**Lecturer:** Here are data made for this exercise and rounded as readings are. A free-electron model film has thickness $d=20.0\pm0.2$ nm and sheet resistance $R=0.0776\pm0.0005$ Ω. A thick piece of the same model metal has resistivity $\rho_0=0.154\pm0.002$ nΩ m. The assumed Fermi wavelength is $\lambda_F=0.5$ nm. The errors are independent standard uncertainties. Infer the bulk mean free path $\lambda$ and the rms roughness $h$, which is the same on both surfaces.

**Student:** One film, two unknowns. Isn't that hopeless?

**Lecturer:** The thick piece supplies the second equation. For a spherical Fermi surface, $\sigma_0=ne^2\lambda/(\hbar k_F)$, with $n=k_F^3/(3\pi^2)$ and $k_F=2\pi/\lambda_F$. Hence

$$\sigma_0=\frac{4e^2\lambda}{3\hbar\lambda_F^2},\qquad \lambda=\frac{3\hbar\lambda_F^2}{4e^2\rho_0}.$$

The data give $\lambda=5.00$ µm.

**Student:** And the film? I want to see where its conductivity comes from.

**Lecturer:** We take the semiclassical Boltzmann equation with one relaxation time and the field along the film. Let $u=|\cos\theta|$, with $\theta$ measured from the film normal, and let $k=d/\lambda$. Soffer's specularity for surfaces without lateral height correlation is

$$p(u)=e^{-au^2},\qquad a=\left(\frac{4\pi h}{\lambda_F}\right)^2.$$

Let $\varphi$ be the drift response relative to bulk. For electrons leaving the lower surface, $u\lambda\,d\varphi/dz=1-\varphi$, so $\varphi=1-Fe^{-z/(\lambda u)}$. By mirror symmetry, electrons arriving there have $\varphi=1-FE$, with $E=e^{-k/u}$. Reflection keeps the fraction $p$ of the response:

$$1-F=p(1-FE)\quad\Rightarrow\quad F=\frac{1-p}{1-pE}.$$

Average over depth, then over directions with the normalised current weight $\tfrac32(1-u^2)$:

$$s=\frac{\sigma}{\sigma_0}=\frac32\int_0^1(1-u^2)\,G\,du,\qquad G=1-\frac uk\,\frac{(1-p)(1-E)}{1-pE}.$$

**Student:** That can't be inverted by hand.

**Lecturer:** Its limit can. Hold $a$ fixed and let $k\to0$. Put $u=(k/a)^{1/3}t$ and $x=k/u$. Then

$$1-G=\underbrace{\frac{1-E}{x}}_{f_1}\;\underbrace{\frac{1}{1+p(1-E)/(1-p)}}_{f_2}.$$

At fixed $t$, both $x$ and $au^2$ tend to zero, while $au^2/x=t^3$. So $f_1\to1$, $f_2\to t^3/(1+t^3)$ and $G\to1/(1+t^3)$.

**Student:** At fixed $t$, yes. But your integral runs out to $t=(a/k)^{1/3}$, which grows. What if the tail contributes?

**Lecturer:** Then we need a bound. Both factors lie between 0 and 1, so $f_1f_2\ge f_1+f_2-1$. With $f_1\ge1-x/2$ and $f_2\ge1-px/(1-p)$, this gives

$$G\le\frac x2+\frac{px}{1-p}\le\frac{x}{1-p}.$$

Since $1-e^{-y}$ is concave, $1-p\ge u^2(1-e^{-a})$ for $0\le u\le1$. Therefore $G\le M/t^3$ with $M=a/(1-e^{-a})$, which doesn't depend on $k$. Together with $G\le1$, this is an integrable bound, and dominated convergence lets us take the limit inside:

$$\frac{s}{(k/a)^{1/3}}\to\frac32\int_0^\infty\frac{dt}{1+t^3}.$$

Map the part beyond $t=1$ by $t\to1/t$:

$$\int_0^\infty\frac{dt}{1+t^3}=\int_0^1\frac{1+t}{1+t^3}\,dt=\int_0^1\frac{dt}{1-t+t^2}=\frac{2\pi}{3\sqrt3}.$$

The thin-film law is thus

$$s\simeq\frac{\pi}{\sqrt3}\left(\frac ka\right)^{1/3}\qquad(k\to0,\ a\text{ fixed}).$$

**Student:** Now the inversion. The film resistivity is $Rd$, so $s=\rho_0/(Rd)=0.0992$. With $k=0.00400$, the law gives

$$a=\left(\frac{\pi}{\sqrt3}\right)^3\frac{k}{s^3}=24.4,\qquad h=\frac{\lambda_F\sqrt a}{4\pi}=0.197\text{ nm}.$$

But $\lambda_F$ was assumed. Doesn't that make $h$ an assumption too?

**Lecturer:** Substitute everything before you decide:

$$h^2=\frac{\lambda_F^2}{16\pi^2}\left(\frac{\pi}{\sqrt3}\right)^3\frac{4e^2\rho_0d}{3\hbar\lambda_F^2}\left(\frac{Rd}{\rho_0}\right)^3=\frac{\pi e^2}{36\sqrt3\,\hbar}\,\frac{R^3d^4}{\rho_0^2}.$$

The Fermi wavelength cancels. A small relative error in $\lambda_F$ enters $\lambda$ doubled and leaves this $h$ unchanged.

**Student:** I'd have said thickness hardly matters, since $k$ enters $h$ as a square root.

**Lecturer:** That holds at fixed $s$. Here $s$ contains $d$ as well, because the reading is a sheet resistance. Take logarithms and differentiate:

$$\frac{\delta\lambda}{\lambda}=-\frac{\delta\rho_0}{\rho_0},\qquad
\frac{\delta h}{h}=\frac32\frac{\delta R}{R}+2\frac{\delta d}{d}-\frac{\delta\rho_0}{\rho_0}.$$

Write $r_R,r_d,r_0$ for the relative standard uncertainties of $R$, $d$ and $\rho_0$. For independent errors, to first order,

$$r_\lambda=r_0,\qquad r_h=\sqrt{\tfrac94r_R^2+4r_d^2+r_0^2}.$$

| Source | Contribution to $r_h$ |
|---|---|
| sheet resistance, $\tfrac32r_R$ | 0.97 % |
| thickness, $2r_d$ | 2.0 % |
| bulk resistivity, $r_0$ | 1.3 % |
| combined | 2.6 % |

Thickness makes the largest contribution.

**Student:** So I quote $\lambda$ and $h$ with independent error bars?

**Lecturer:** No, they share $\rho_0$. The covariance of their relative errors is $r_0^2$, so their correlation coefficient is $r_0/r_h=0.50$. In the ratio $\lambda/h$ the bulk resistivity cancels, which leaves a relative uncertainty of

$$\sqrt{\tfrac94r_R^2+4r_d^2}=2.2\ \%.$$

**Student:** One more objection. You proved a limit, and my $k$ isn't zero. How do I know the law hasn't shifted $h$?

**Lecturer:** Put the inferred $k$ and $a$ into the full integral. It returns $s_{\rm full}=0.1003$, against $s=0.09923$ from the data. Define $\epsilon=s_{\rm full}/s-1=1.0$ %. The integral is too large, so $a$ must rise. Using the law's slope, $s\propto a^{-1/3}$, multiply $a$ by $(1+\epsilon)^3$ and therefore $h$ by $(1+\epsilon)^{3/2}$:

$$h_{\rm corr}=0.200\text{ nm}.$$

**Student:** You borrowed that slope from the law you're correcting.

**Lecturer:** So test the outcome. With the corrected $a$, the full integral differs from the data ratio by 0.07 % in magnitude, which is less than the relative uncertainty of $R$ alone. The shift from $h$ to $h_{\rm corr}$ is also smaller than the standard uncertainty of $h$.

Is this film's $k$ small enough for the thin-film law? The plot shows $s$ against $k$ from the full integral and from the law, with $a$ held at the first inferred value, 24.4. At the film's $k=0.00400$ the two curves nearly coincide, whereas at large $k$ the full integral levels off towards the bulk value $s=1$ and the law keeps rising past it.

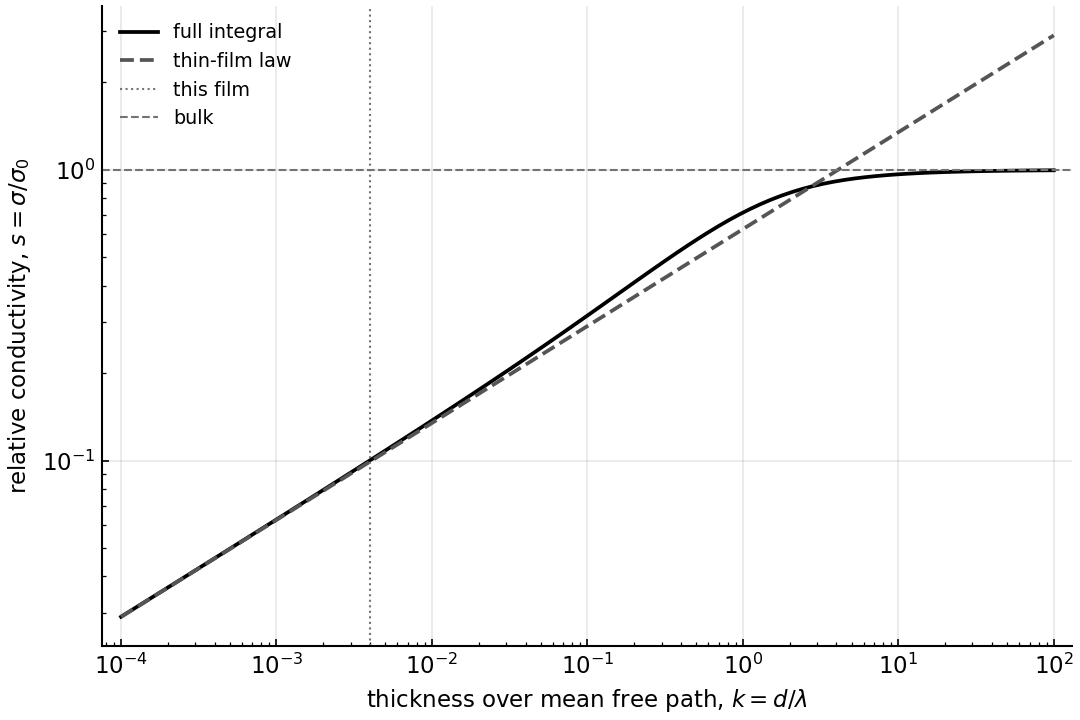

**Student:** Then, keeping the law's exponents for the errors, my answer is

$$\lambda=5.00\pm0.06\ \text{µm},\qquad h=0.200\pm0.005\ \text{nm}.$$

**Lecturer:** Yes, with the correlation stated beside it. Both values belong to the model: $\lambda$ rests on the assumed $\lambda_F$, and $h$ on Soffer's specularity with equal surfaces.